# Substrate strain and neutral plane under a thin stressed epilayer

## Conventions and premises

A flat (001) wafer of thickness $h_s$ carries a coherent film of thickness $h_f$ on one face. The cube axes are $x$ and $y$ in the plane of the wafer and $z$ along its normal. The depth $z$ is zero at the interface and grows into the wafer, so the back face is at $z=h_s$ and the film occupies $-h_f<z<0$. The origin of $x$ and $y$ is the wafer centre.

Tensile strain and stress are positive. Strain in the wafer is measured from the stress-free crystal. The film force per width $F$ is the in-plane film stress integrated over the film thickness; it is positive for a film in tension.

The following premises hold throughout:

- The materials are linearly elastic, and displacements and rotations are small.
- The wafer is free: the film is its sole load, and its outer faces carry no traction.
- In-plane strain is equal along $x$ and $y$ and depends on $z$ alone. There is no shear strain.
- The region considered lies many thicknesses $h_s$ from the wafer edge. By Saint-Venant's principle, the edge then enters through its resultant force and moment, both of which are zero.

## Problem 1. The modulus that belongs to the wafer

**Problem.** An in-plane strain $e$ acts equally along $x$ and $y$ in a cubic crystal whose (001) faces are free. Find the ratio $M$ of in-plane stress to $e$. Express it also for an isotropic solid with Young's modulus $E$ and Poisson ratio $\nu$, and evaluate it for silicon.

**Solution.** With stiffnesses $C_{11}$ and $C_{12}$, the normal stress is

$$\sigma_{zz}=2C_{12}\,e+C_{11}\,e_{zz}.$$

It vanishes, which fixes the strain along the normal:

$$e_{zz}=-q\,e,\qquad q=\frac{2C_{12}}{C_{11}}.$$

The in-plane stress follows:

$$\sigma_{xx}=\sigma_{yy}=(C_{11}+C_{12})\,e+C_{12}\,e_{zz}=M e,$$

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}.$$

This is the biaxial modulus. An equal strain along $x$ and $y$ keeps its form when the axes are rotated about $z$. The same $M$ therefore applies to every in-plane direction of the (001) wafer.

For an isotropic solid,

$$C_{11}-C_{12}=\frac{E}{1+\nu},\qquad C_{11}+2C_{12}=\frac{E}{1-2\nu},\qquad C_{11}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)}.$$

Substitution gives $M=E/(1-\nu)$. The modulus in the wafer problem is thus the biaxial modulus, and not $E$ itself.

For silicon the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $M=$ 180 GPa. Below, $M_s$ denotes the biaxial modulus of the wafer and $M_f$ that of the film.

## Problem 2. The strain profile is a straight line

**Problem.** Show that the in-plane strain $e(z)$ must be linear in depth, and relate its slope to the curvature of the wafer.

**Solution.** Let $u_x$, $u_y$ and $w$ be the displacements along $x$, $y$ and $z$. With the centre axis held in place and without rigid rotation, equal in-plane strains without in-plane shear give

$$u_x=e(z)\,x,\qquad u_y=e(z)\,y.$$

The shear strains with one index $z$ also vanish. Hence

$$\frac{\partial w}{\partial x}=-\frac{\partial u_x}{\partial z}=-e'(z)\,x,\qquad \frac{\partial w}{\partial y}=-e'(z)\,y,$$

and integration yields

$$w=-\tfrac12 e'(z)\,(x^2+y^2)+g(z),$$

where $g$ depends on depth alone. The normal strain is then

$$e_{zz}=\frac{\partial w}{\partial z}=-\tfrac12 e''(z)\,(x^2+y^2)+g'(z).$$

Problem 1 requires $e_{zz}=-q\,e(z)$, which does not depend on $x$ or $y$. Therefore $e''=0$, and

$$e(z)=a+bz,\qquad g'(z)=-q(a+bz).$$

The resulting stresses $\sigma_{xx}=\sigma_{yy}=M_s(a+bz)$ do not vary along $x$ or $y$, and all other stress components are zero. The equations of equilibrium are satisfied inside the wafer.

The constant $a$ is the strain at the interface. The slope $b$ is also the curvature, because $\partial^2w/\partial x^2=\partial^2w/\partial y^2=-b$. Since $w$ is counted towards the back face, a positive $b$ lifts the edge towards the film side relative to the centre. The film side is then concave.

Across a wafer of diameter $D$, the height difference between edge and centre is

$$B=\frac{b}{2}\left(\frac D2\right)^2=\frac{bD^2}{8}.$$

## Problem 3. Two balances fix the line

**Problem.** The film is so thin that its force $F$ can be placed at $z=0$. Find the strain at both faces of the wafer and the depth at which it vanishes.

**Solution.** Cut the wafer and film along a plane normal to $x$. The piece between the cut and the free edge carries no external load. Both the total force and the total moment on the cut, per width, must therefore vanish.

The force balance is

$$F+\int_0^{h_s}M_s(a+bz)\,dz=0
\quad\Longrightarrow\quad
a+\frac{bh_s}{2}=-\frac{F}{M_sh_s}.$$

Moments are taken about the interface, where the film force has no lever arm:

$$\int_0^{h_s}M_s(a+bz)\,z\,dz=0
\quad\Longrightarrow\quad
\frac a2+\frac{bh_s}{3}=0.$$

The second equation gives $a=-2bh_s/3$. Inserted in the first, it leaves $-bh_s/6=-F/(M_sh_s)$. Thus

$$b=\frac{6F}{M_sh_s^2},\qquad a=-\frac{4F}{M_sh_s},$$

and the complete profile is

$$e(z)=\frac{F}{M_sh_s}\left(\frac{6z}{h_s}-4\right).$$

Its values at the two faces are

$$e(0)=-\frac{4F}{M_sh_s},\qquad e(h_s)=+\frac{2F}{M_sh_s}.$$

The strain vanishes at

$$z_n=\frac{2h_s}{3}.$$

The neutral plane thus lies two thirds of the way from the interface to the back face. Its position does not depend on the film force or on the modulus. Under a tensile film, the wafer is compressed above this plane and stretched below it. Reversal of the sign of $F$ reverses both strains and leaves the plane where it is.

The expression for $b$ is Stoney's relation for the curvature, written with the biaxial modulus. Elimination of $F$ and $M_s$ links the interface strain directly to the curvature:

$$e(0)=-\frac{2bh_s}{3}.$$

A measured change of curvature and a known wafer thickness therefore determine the interface strain without a value for either modulus.

## Problem 4. Contraction, bending and energy

**Problem.** Edge moments first hold the wafer flat while leaving it free to contract in its plane. They are then removed. Find the strain added in each step and the elastic energy stored in the wafer.

**Solution.** In the flat state $b=0$. The force balance alone gives a uniform strain

$$e_{\rm flat}=-\frac{F}{M_sh_s}.$$

Subtraction from the free profile gives the strain that appears on release:

$$e_{\rm bend}(z)=\frac{6F}{M_sh_s^2}\left(z-\frac{h_s}{2}\right).$$

This part vanishes at the midplane. It adds $-3F/(M_sh_s)$ at the interface and $+3F/(M_sh_s)$ at the back face. Bending therefore multiplies the interface strain of the flat wafer by four, and it changes the back-face strain from contraction to extension when $F$ is positive.

The separation also explains the neutral plane. Pure bending has its zero at $h_s/2$. The uniform contraction moves the zero by

$$\frac{F/(M_sh_s)}{6F/(M_sh_s^2)}=\frac{h_s}{6}$$

towards the back face, and $h_s/2+h_s/6=2h_s/3$.

The separation of the free profile into uniform contraction and pure bending is plotted across the wafer thickness, with strain in units of $F/(M_sh_s)$. The contraction lowers the bending line by one unit at every depth, which moves its zero from the midplane to the neutral plane at $2h_s/3$.

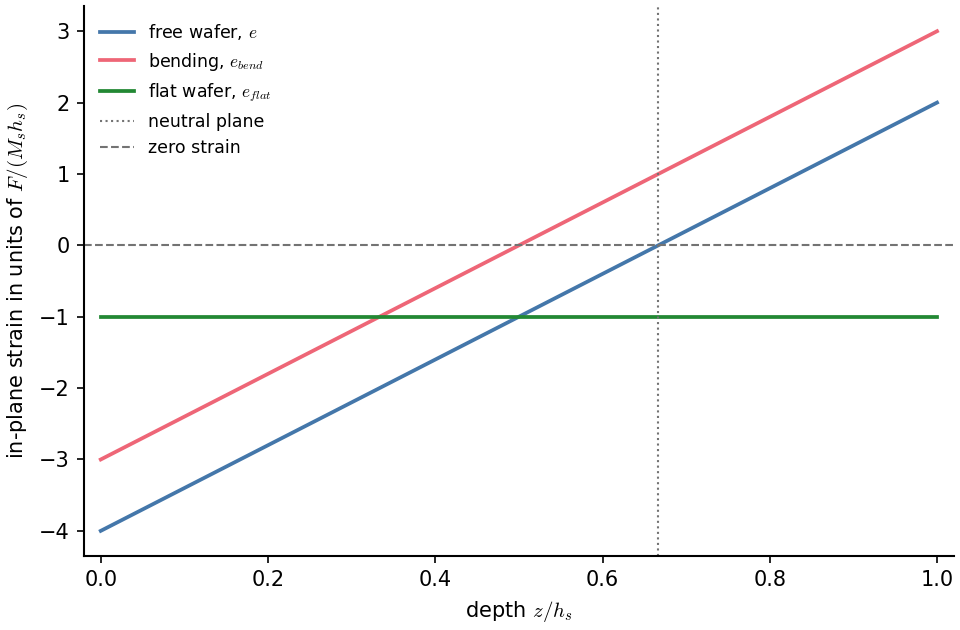

The elastic energy per volume is $\tfrac12(\sigma_{xx}e+\sigma_{yy}e)=M_se^2$. The integral of $e_{\rm flat}\,e_{\rm bend}$ over the thickness is zero, so the two energies per area add:

$$U_s=M_sh_s\,e_{\rm flat}^2+M_s\int_0^{h_s}e_{\rm bend}^2\,dz
=\frac{F^2}{M_sh_s}+\frac{3F^2}{M_sh_s}=\frac{4F^2}{M_sh_s}.$$

Three quarters of the wafer's elastic energy belongs to bending.

The energy is supplied by the film. At constant $F$, the equal strains along $x$ and $y$ change the film energy per area by $2Fe(0)=-8F^2/(M_sh_s)$. The total change is

$$\Delta U=-\frac{8F^2}{M_sh_s}+\frac{4F^2}{M_sh_s}=-\frac{4F^2}{M_sh_s}.$$

It is negative for either sign of $F$: deformation of the wafer lowers the elastic energy of a tensile and of a compressive film alike.

## Problem 5. The meaning of a thin film

**Problem.** Let the film have a finite thickness and a misfit strain $\varepsilon_m$, defined as its in-plane strain when the wafer is unstrained. Solve the two balances again, and recover the thin-film result with its first correction.

**Solution.** Define the ratios

$$t=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s}.$$

Coherence makes $u_x$, $u_y$ and $w$ continuous at the interface. By Problem 2, the function $a+bz$ then continues into the film with the same $a$ and $b$. To first order in small strains, the film strain is $\varepsilon_m+a+bz$.

Let $\beta=bh_s$. The integrals over the wafer and the film give the force balance

$$(1+mt)\,a+\frac{1-mt^2}{2}\,\beta=-m\varepsilon_mt$$

and the moment balance about the interface

$$\frac{1-mt^2}{2}\,a+\frac{1+mt^3}{3}\,\beta=\frac{m\varepsilon_mt^2}{2}.$$

The determinant of this system is $\Delta/12$, where

$$\Delta=1+4mt+6mt^2+4mt^3+m^2t^4.$$

Cramer's rule yields

$$a=-m\varepsilon_mt\,\frac{4+3t+mt^3}{\Delta},\qquad
\beta=6m\varepsilon_mt\,\frac{1+t}{\Delta}.$$

The back-face strain is their sum:

$$e(h_s)=m\varepsilon_mt\,\frac{2+3t-mt^3}{\Delta}.$$

The neutral plane follows from $z_n/h_s=-a/\beta$:

$$\frac{z_n}{h_s}=\frac{4+3t+mt^3}{6(1+t)}.$$

Let $F_0=M_f\varepsilon_mh_f$ be the film force on an unstrained wafer. Then $m\varepsilon_mt=F_0/(M_sh_s)$. Expansion to first order in $t$ at fixed $m$ gives

$$e(0)\simeq-\frac{F_0}{M_sh_s}\left[4+(3-16m)t\right],$$

$$e(h_s)\simeq\frac{F_0}{M_sh_s}\left[2+(3-8m)t\right],\qquad
\frac{z_n}{h_s}\simeq\frac23-\frac t6.$$

As $t$ tends to zero, the factors become $-4$, $+2$ and $2/3$. The actual film force $F$ differs from $F_0$ by the relative amount $(a-bh_f/2)/\varepsilon_m$, which also tends to zero. This recovers Problem 3.

The leading term of $a$ further shows how the misfit is shared. The film gives up the fraction

$$\frac{|a|}{|\varepsilon_m|}\simeq4mt=\frac{4M_fh_f}{M_sh_s}$$

of its misfit strain at the interface, and the wafer takes up the same amount with opposite sign.

## Problem 6. A carbon-containing silicon layer on a silicon wafer

**Problem.** A coherent Si$_{1-y}$C$_y$ layer with $y=$ 0.01 and thickness 30 nm covers one face of a free (001) silicon wafer. The wafer has diameter 300 mm and thickness 775 µm. Take an assumed misfit strain of 0.4 % in tension and an assumed modulus ratio $m=$ 1. Find the film force, the wafer strains, the neutral plane and the bow.

**Solution.** The modulus from Problem 1 gives the film force per width

$$F=mM_s\varepsilon_mh_f,$$

which is 21.6 N/m. The strain scale of the wafer, $F/(M_sh_s)$, is 1.55 × 10⁻⁷. Multiplication by the factors of Problem 3 gives the strains below. The stresses are $M_s$ times the strains.

| Plane in the wafer | Depth (µm) | In-plane strain | In-plane stress (MPa) |
|---|---:|---:|---:|
| Interface | 0 | −6.19 × 10⁻⁷ | −0.112 |
| Midplane | 388 | −1.55 × 10⁻⁷ | −0.0279 |
| Neutral plane | 517 | 0 | 0 |
| Back face | 775 | 3.10 × 10⁻⁷ | 0.0558 |

The neutral plane is 517 µm below the interface and 258 µm above the back face. These two distances follow from the wafer thickness alone; the strains and stresses are those of the model, since they rest on the assumed misfit and modulus ratio.

The curvature is $b=6F/(M_sh_s^2)$, or 0.00120 m$^{-1}$. It corresponds to a radius of 834 m. The height difference between edge and centre is $B=bD^2/8$, or 13.5 µm, with the film side concave. The ratio $B/h_s$ is 0.0174, so the calculated deflection is smaller than the wafer thickness.

The thin-film step can be tested with the finite-thickness solution of Problem 5. Here $t=$ 3.87 × 10⁻⁵, and the two values of the interface strain differ by a relative amount of 1.26 × 10⁻⁴. By the sharing rule $4mt$, the film gives up a fraction 1.55 × 10⁻⁴ of its misfit strain to the wafer.

The interface strain can also be expressed as a temperature change. The compiled linear expansion of silicon at 293 K is 2.6 ppm/K (Kaye and Laby Online, NPL). With this coefficient held constant, uniform cooling of a stress-free silicon crystal by 0.238 K produces the same in-plane contraction as the film produces at the interface.

For this model layer, the wafer strain is therefore −6.19 × 10⁻⁷ at the interface and 3.10 × 10⁻⁷ at the back face, with its zero at two thirds of the wafer thickness.